# Two populations of oxide breakdown sites and a run-length peak outside control

## Conventions

I lay the tested SiO₂ capacitor area end to end and use the accumulated area as the coordinate. In the model, early breakdown sites form a homogeneous Poisson process along this coordinate, and the position of each site is resolved. The areas $G$ between successive sites are then independent and exponential. I call them gaps.

The in-control site density is $D_0$, assumed to be 0.5 cm⁻² and known when the limits are set. The actual density is $D=rD_0$, constant from the first gap onward, so $r=1$ means control and $r>1$ means more defects. Each completed gap gives one point. The chart signals if the gap is shorter than $L$ or longer than $U$. The average run length, ARL, is the mean number of gaps up to and including the one that signals.

The total in-control signal probability per gap is $\alpha=$ 0.02, split equally, with $q=\alpha/2$ in each tail and $0<q<1/2$. From

$$1-e^{-D_0L}=q,\qquad e^{-D_0U}=q$$

I get

$$D_0L=a=-\ln(1-q),\qquad D_0U=b=-\ln q .$$

In the model the limits are $L=$ 2.01 mm² and $U=$ 9.21 cm². Because $q<1/2$, $b>a>0$.

## The smallest model

I start with one population of sites at density $D_0$ and add a second, independent Poisson population at density $xD_0$, with $x\ge 0$. The first population alone is the controlled process. The second supplies the one adjustable parameter needed to leave control upward.

The next site is the nearer of the next sites from the two populations. A gap exceeds $g$ when both distances exceed $g$, so

$$P(G>g)=e^{-D_0g}\,e^{-xD_0g}=e^{-(1+x)D_0g}.$$

Thus $r=1+x$. At the two limits, the survival probabilities are

$$P(G>L)=(1-q)^{1+x},\qquad P(G>U)=q^{1+x}.$$

A gap has three outcomes: too short, inside, too long. The signal probability is the sum of the first and third:

$$p=1-(1-q)^{1+x}+q^{1+x}.$$

An inside gap returns the chart to the same state. The run length $N$ is therefore geometric, and

$$\mathrm{ARL}=\sum_{n=1}^{\infty}n\,p(1-p)^{n-1}=\frac1p .$$

### Three settings, by algebra

**No second population, $x=0$.** Here $p=1-(1-q)+q=2q=\alpha$.

**Two equal populations, $x=1$.** The squares cancel:

$$p=1-(1-q)^2+q^2=2q=\alpha .$$

So doubling the defect density leaves the ARL exactly where it was, for every permitted $q$.

**A second population at half the density, $x=1/2$.** I set $s=\sqrt q$ and $t=\sqrt{1-q}$, so that $s^2+t^2=1$ and $0<s<t<1$. Then $p=1-t^3+s^3$, while the in-control value is $1-t^2+s^2$. Their difference is

$$
\begin{aligned}
p-\alpha&=(t^2-s^2)-(t^3-s^3)\\
&=(t-s)\,[\,t+s-(t^2+ts+s^2)\,]\\
&=(t-s)\,(t+s-1-ts)\\
&=-(t-s)(1-t)(1-s)<0 .
\end{aligned}
$$

The middle setting signals less often than either end. These three settings already prove that the ARL does not peak in control: it has equal values at $x=0$ and $x=1$ and a larger one at $x=1/2$.

## Where the peak sits

To find the peak itself I let $r$ take any positive value, which also includes improvement, $r<1$. The signal probability is

$$p(r)=1-e^{-ra}+e^{-rb},$$

and its derivative is

$$p'(r)=a e^{-ra}-b e^{-rb}=e^{-rb}\left[a e^{r(b-a)}-b\right].$$

The prefactor is positive. The bracket increases strictly with $r$, starts at $a-b<0$ for $r=0$, and grows without bound. It therefore crosses zero once. The signal probability falls before that crossing and rises after it, so the crossing is the single global maximum of the ARL. Setting the bracket to zero gives

$$\boxed{R=\frac{\ln(b/a)}{b-a}=\frac{\ln\!\left[\dfrac{\ln q}{\ln(1-q)}\right]}{\ln\!\left[\dfrac{1-q}{q}\right]}}$$

In the two-population model the peak is at $x=R-1$. The density $D_0$ has cancelled, so the assumed value sets the areas $L$ and $U$ but not $R$.

The tie found above now locates the peak without numerical work. Since $p(1)=p(2)$ and $p$ has one turning point, a minimum, I must have

$$1<R<2 .$$

The same monotonicity gives a sharper statement: the ARL exceeds its in-control value exactly when $1<r<2$. Every increase in defect density short of a doubling lengthens the average run.

For the height of the peak I use $e^{-R(b-a)}=a/b$. This gives $e^{-Ra}=(a/b)^{a/(b-a)}$ and $e^{-Rb}=(a/b)e^{-Ra}$, hence

$$p(R)=1-\left(1-\frac ab\right)\left(\frac ab\right)^{a/(b-a)},\qquad \mathrm{ARL}_{\max}=\frac1{p(R)} .$$

## Numbers for the oxide chart

With $\alpha=$ 0.02, the formula gives $R=$ 1.333. The second population must then have 33.3 % of the density of the first to put the chart at its peak.

| Second population $x$ | Ratio $r$ | Short-gap signal | Long-gap signal | ARL in gaps |
|---|---|---|---|---|
| 0 | 1 | 0.0100 | 0.0100 | 50 |
| 0.333 | 1.33 | 0.0133 | 0.00215 | 64.7 |
| 1/2 | 3/2 | 0.0150 | 0.00100 | 62.6 |
| 1 | 2 | 0.0199 | 1.00 × 10⁻⁴ | 50 |

The peak ARL is 29.3 % longer than the in-control ARL. The half-density setting lies beyond the peak, since $R<3/2$ here, but its ARL is still above the in-control value, as the factorised difference requires.

The two signal columns show the mechanism. As sites are added, short gaps become more frequent and long gaps rarer. At $r=1$ the short-gap probability rises at the rate $a(1-q)=$ 0.00995 per unit of $r$, while the long-gap probability falls at the rate $bq=$ 0.0461. The loss is larger, so the total falls. At $R$ the two rates balance. Equal tail probabilities at $r=1$ do not imply equal tail slopes.

The bias also separates deterioration from improvement. For half the in-control density,

$$p(1/2)=1-\sqrt{1-q}+\sqrt q ,$$

which gives an ARL of 9.52 gaps. For twice the in-control density the ARL is 50 gaps. In gaps, the chart reports the halving sooner than the doubling.

## Comparison with the general statement

The two-population model is not an approximation to the general chart for $r\ge1$. Its gap distribution is exponential with density $(1+x)D_0$, so its signal probability coincides with $p(r)$ at $r=1+x$. The general derivation adds the region $r<1$ and proves that no other peak exists there.

I repeat the calculation with a smaller tail probability:

| $\alpha$ | $R$ | In-control ARL | Peak ARL |
|---|---|---|---|
| 0.02 | 1.33 | 50 | 64.7 |
| 0.0027 | 1.29 | 370 | 516 |

Both ratios lie between 1 and 2, as the tie demands. The chart with the smaller $\alpha$ has its peak closer to control, but the peak is still displaced.

## Gaps and area are different clocks

The tie at $r=2$ concerns the number of gaps. For the mean tested area $A$ up to the end of the signalling gap, I condition on the first gap. Its mean area is $1/(rD_0)$, and with probability $1-p$ the chart starts again:

$$A=\frac1{rD_0}+(1-p)A,\qquad A(r)=\frac1{rD_0\,p(r)} .$$

Since $p(1)=p(2)$, $A(2)=A(1)/2$. In the model the mean area is 100 cm² in control and 50 cm² at twice the density. The same mean number of gaps is collected over half the area, because each gap is on average half as long. The ratio $R$ above belongs to the ARL in gaps.

## Moving the peak to control

The model also shows how to recentre the chart. I replace both limits by $RL$ and $RU$. The new signal probability is

$$\tilde p(r)=1-e^{-rRa}+e^{-rRb}=p(Rr).$$

Its minimum lies at $Rr=R$, hence at $r=1$. The ARL now peaks in control, at $1/p(R)$. For the oxide model the recentred limits are 2.68 mm² and 12.3 cm².

The price is exact as well: the in-control signal probability changes from $\alpha=$ 0.02 to $p(R)=$ 0.0155, and its two tails are no longer equal. The short-gap tail now carries 86.1 % of the in-control signals. For these two-sided limits on exponential gaps, equal tails and an ARL peak in control exclude each other, because equal tails with $q<1/2$ force $R>1$.

With the equal-tail limits the ARL peaks at $r=R=$ 1.33, with the recentred limits at $r=1$, and both peaks have the same height of 64.7 gaps. The curves show the ARL in gaps against the density ratio $r$, with both pairs of limits derived from $\alpha=$ 0.02. As $r$ increases from 1, the equal-tail curve first rises and returns to its in-control value only at $r=2$, while the recentred curve falls from the start.

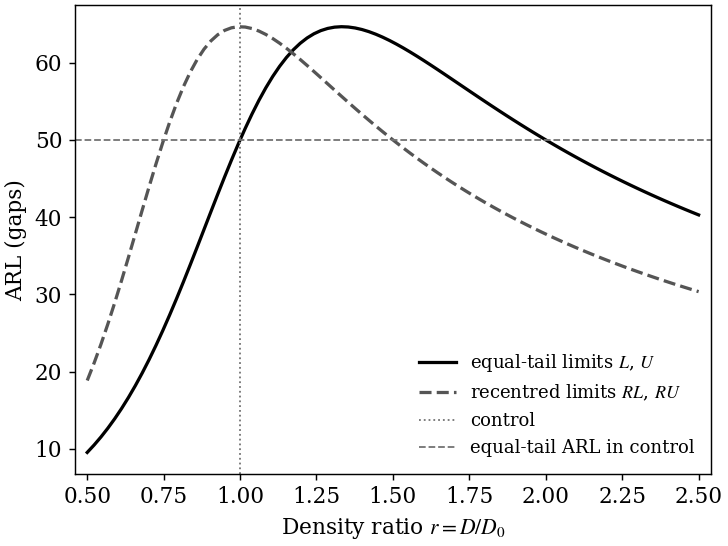

